Appendix A. Flicker-band depth and spacing in a rolling-shutter frame

A.1 Conventions and statement of the result

A light-emitting-diode panel driven by pulse-width modulation at frequency f illuminates a silicon image sensor. The whole panel switches in one phase, and its image is flat, so that every row receives the same irradiance E(t). The irradiance equals Eₚ during a pulse and zero between pulses. With period P = 1/f and duty cycle D, where 0 < D < 1, the pulses are centred at t = 0, ±P, ±2P, and so on, and each has width DP. The mean irradiance is Ē = D Eₚ.

Row n starts its exposure at time uₙ = u₀ + n t_row and ends it at uₙ + T. The exposure T > 0 and the row time t_row > 0 are the same for all rows. The pixel is linear and unsaturated, with its dark offset subtracted. Its signal for an exposure starting at u is

S(u) = K ∫ E(t) dt, from t = u to t = u + T,   (A1)

where K is the same for all pixels. The row signals are the values S(uₙ).

The modulation depth m is the amplitude of the fundamental of E(t) divided by the mean Ē. Since E(t) is even in t, this amplitude is the cosine coefficient, 2/P times the integral of E(t) cos(2πft) over one period. The integral runs over the pulse from −DP/2 to DP/2 and equals Eₚ sin(πD)/(πf). Division by Ē = D Eₚ gives

m = 2 sin(πD)/(πD).   (A2)

Because 0 < sin x < x for 0 < x < π, m lies between 0 and 2. A value above 1 is compatible with non-negative light, because the higher harmonics contribute to E(t) as well.

The band depth B is defined in the same way for the signal: it is the amplitude of the fundamental of S(u) divided by the mean of S(u) over one period. The band spacing N is the period of this fundamental along the row coordinate, measured in rows. N need not be an integer.

Rows sample the fundamental at integer n. For any integers n and k and any phase ψ,

cos(2π f t_row n + ψ) = cos(2π (f t_row − k) n + ψ),   (A3)

so the same row values fit several sinusoids. The convention is to take the one with the longest period. For 0 < f t_row < 1/2 the smallest value of |f t_row − k| occurs at k = 0, and this range is a premise below.

The result is

B = m |sin(πfT)/(πfT)|,   N = 1/(f t_row).   (A4)

The depth vanishes when T is a whole number of flicker periods, T = P, 2P, 3P, and so on.

A.2 First derivation: integration of the harmonics

The light is expanded first and exposed afterwards. The pulse train is periodic, bounded and even, so it has the Fourier series

E(t) = Ē [1 + m₁ cos(2πft) + m₂ cos(4πft) + m₃ cos(6πft) + …],   (A5)

with m₁ = m. A Fourier series of a square-integrable function may be integrated term by term over a finite interval. The constant term contributes K Ē T to S(u).

The term of order h has the antiderivative sin(2πhft)/(2πhf). Its contribution is therefore

K Ē mₕ [sin(2πhf(u + T)) − sin(2πhfu)]/(2πhf).

The identity sin a − sin b = 2 sin((a − b)/2) cos((a + b)/2), with a = 2πhf(u + T) and b = 2πhfu, has (a − b)/2 = πhfT and (a + b)/2 = 2πhf(u + T/2). The contribution becomes

K Ē T mₕ [sin(πhfT)/(πhfT)] cos(2πhf(u + T/2)).   (A6)

As a function of u, this term has frequency hf. The fundamental of S(u) thus comes from h = 1 alone. Together with the mean it reads

K Ē T {1 + m [sin(πfT)/(πfT)] cos(2πf(u + T/2))}.   (A7)

Over one period of u the cosine averages to zero, so the mean signal is K Ē T. The amplitude of the cosine relative to this mean is m |sin(πfT)/(πfT)|, which is the depth in (A4).

The sign of sin(πfT) fixes the position of the bands. Where it is positive, the fundamental is largest for exposures whose midpoint u + T/2 falls on a pulse centre. Where it is negative, the fundamental is smallest there, and the bands are displaced by half a spacing.

For the spacing, u = u₀ + n t_row is inserted in (A7). The argument of the cosine becomes

2π f t_row n + 2πf(u₀ + T/2).

It grows by 2π f t_row from one row to the next. One band corresponds to a growth of 2π, so 2π f t_row N = 2π and N = 1/(f t_row). The exposure enters the constant part of the argument and leaves the spacing unchanged.

The depth is zero when sin(πfT) = 0. With T > 0 this means fT = 1, 2, 3, and so on. For these exposures sin(πhfT) is also zero for every h, so all terms (A6) vanish and the rows are equal.

A.3 Second derivation: kinks of the exposed signal

Here the light is exposed first, and the fundamental is taken afterwards from the places where the signal changes slope. No harmonic expansion of the light is used.

Differentiation of (A1) with respect to the starting time gives, away from the pulse edges,

dS/du = K [E(u + T) − E(u)].   (A8)

Both irradiances on the right are either Eₚ or zero. S(u) is therefore a continuous function made of straight pieces, with period P. Its slope jumps when the start or the end of the exposure meets a pulse edge. Within one period, and up to shifts by whole periods, the jumps are:

start meets a rising edge: u = −DP/2, jump −K Eₚ
start meets a falling edge: u = +DP/2, jump +K Eₚ
end meets a rising edge: u = −DP/2 − T, jump +K Eₚ
end meets a falling edge: u = +DP/2 − T, jump −K Eₚ

If two positions coincide, their jumps add.

Let ω = 2πf, and let c₁ be the average of S(u) exp(−iωu) over one period. Integration by parts moves the derivative onto S. The boundary terms cancel because S is continuous and periodic, which leaves 1/(iω) times the average of (dS/du) exp(−iωu). The slope is constant on each piece, so a second integration turns this average into a sum over the jumps Jⱼ at positions uⱼ:

c₁ = −[1/(Pω²)] Σ Jⱼ exp(−iωuⱼ).   (A9)

Since ωDP/2 = πD, the four jumps give

Σ Jⱼ exp(−iωuⱼ)
= K Eₚ [−exp(iπD) + exp(−iπD) + exp(iπD + iωT) − exp(−iπD + iωT)]
= K Eₚ [exp(iπD) − exp(−iπD)] [exp(iωT) − 1].

The first bracket is 2i sin(πD). The second is 2i sin(πfT) exp(iπfT), because ωT/2 = πfT. Multiplication of the two brackets gives

Σ Jⱼ exp(−iωuⱼ) = −4 sin(πD) sin(πfT) exp(iπfT) K Eₚ.   (A10)

With Pω² = 4π²f, equations (A9) and (A10) yield

c₁ = K Eₚ sin(πD) sin(πfT) exp(iπfT)/(π²f).   (A11)

The real signal contains c₁ exp(iωu) and its complex conjugate, so the amplitude of its fundamental is 2|c₁|.

The mean c₀ follows by exchanging the order of two averages. At each fixed delay τ after the start of exposure, E(u + τ) averages to D Eₚ as u runs over one period. Integration over τ from 0 to T gives c₀ = K D Eₚ T. The depth is then

B = 2|c₁|/c₀ = [2 sin(πD)/(πD)] |sin(πfT)/(πfT)|.   (A12)

The first factor is m by (A2), and the depth in (A4) is recovered.

The spacing follows from the recurrence of the kinks. Each kind of kink returns when u has advanced by P, and the fundamental selected by (A9) has this same period. Successive rows advance u by t_row. One period therefore spans P/t_row = 1/(f t_row) rows.

The zeros have a direct geometric reason. If T = kP with k = 1, 2, 3, and so on, then the end of the exposure meets a rising edge at the same moment as the start does. The two jumps are opposite and cancel. The same holds for the falling edges. No kink remains, so the slope is constant; periodicity then forces it to be zero. The signal is the same in every row, for any duty cycle.

A.4 Evaluation for a model panel

The panel frequency is 1 kHz. The model has an assumed duty cycle of 0.4, an assumed row time of 12 µs and an assumed exposure of 2.3 ms. Equation (A2) gives m = 1.51. The exposure covers fT = 2.30 flicker periods, and (A4) gives

B = 0.169,   N = 83.3 rows.

The product f t_row is 0.0120, inside the range set after (A3).

With a second assumed exposure of 1.5 ms, the coefficient of the cosine in (A7) is −0.321. The depth is its magnitude, 0.321. The negative sign displaces the bands by half a spacing, 41.7 rows, relative to the rule that places maxima at exposure midpoints on pulse centres. The spacing itself is unchanged.

The coefficient of the cosine in (A7) crosses zero whenever the exposure is a whole number of flicker periods, and its swings between these zeros shrink as the exposure grows. It is plotted against T for the panel frequency of 1 kHz and the duty cycle of 0.4, with the two assumed exposures marked. The distance from zero is the band depth B, and negative values belong to the displaced bands.

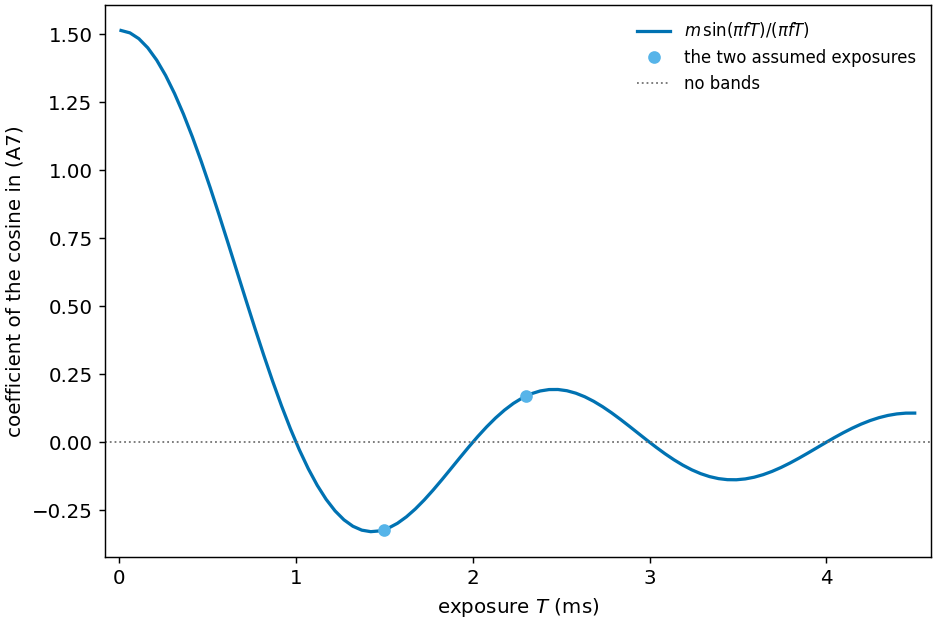

The bands vanish at T = 1 ms and its whole multiples. Suppose the exposure misses such a multiple by ε, so that T = kP + ε. Then |sin(πfT)| = |sin(πfε)| ≤ πf|ε|, and (A4) gives the bound

B ≤ m |ε|/T.   (A13)

For k = 2 and an assumed error of 20 µs, the bound is 0.0150.

A.5 What each route assumes

Both routes assume a flat image, a panel switching in one phase, a constant flicker frequency during the frame, and a linear pixel with equal exposure and gain in all rows. Both use a constant row time with 0 < f t_row < 1/2. If f t_row lies above 1/2 and is not an integer, (A3) replaces the spacing by 1/|f t_row − k|, with k the integer nearest to f t_row. The depth of the sampled fundamental is unchanged, since the exposure integral does not contain t_row.

The first route assumes that the light is periodic and square-integrable over a period, with a nonzero mean. The rectangular pulse shape enters through the value of m in (A2). For another such waveform, m is the relative amplitude of its own fundamental, and a phase added to the cosine shifts the bands without changing their depth or spacing. For purely sinusoidal light with 0 ≤ m ≤ 1, (A7) is the complete signal. Its maximum and minimum over u are then K Ē T (1 ± B), so B is also the difference of these extremes divided by their sum.

The second route assumes rectangular pulses with instantaneous edges, one pulse per period, and zero light between pulses. These premises make the exposed signal piecewise linear and reduce its fundamental to four jumps. The route needs neither the Fourier series of the light nor its integration term by term; it uses (A2) to name the first factor in (A12).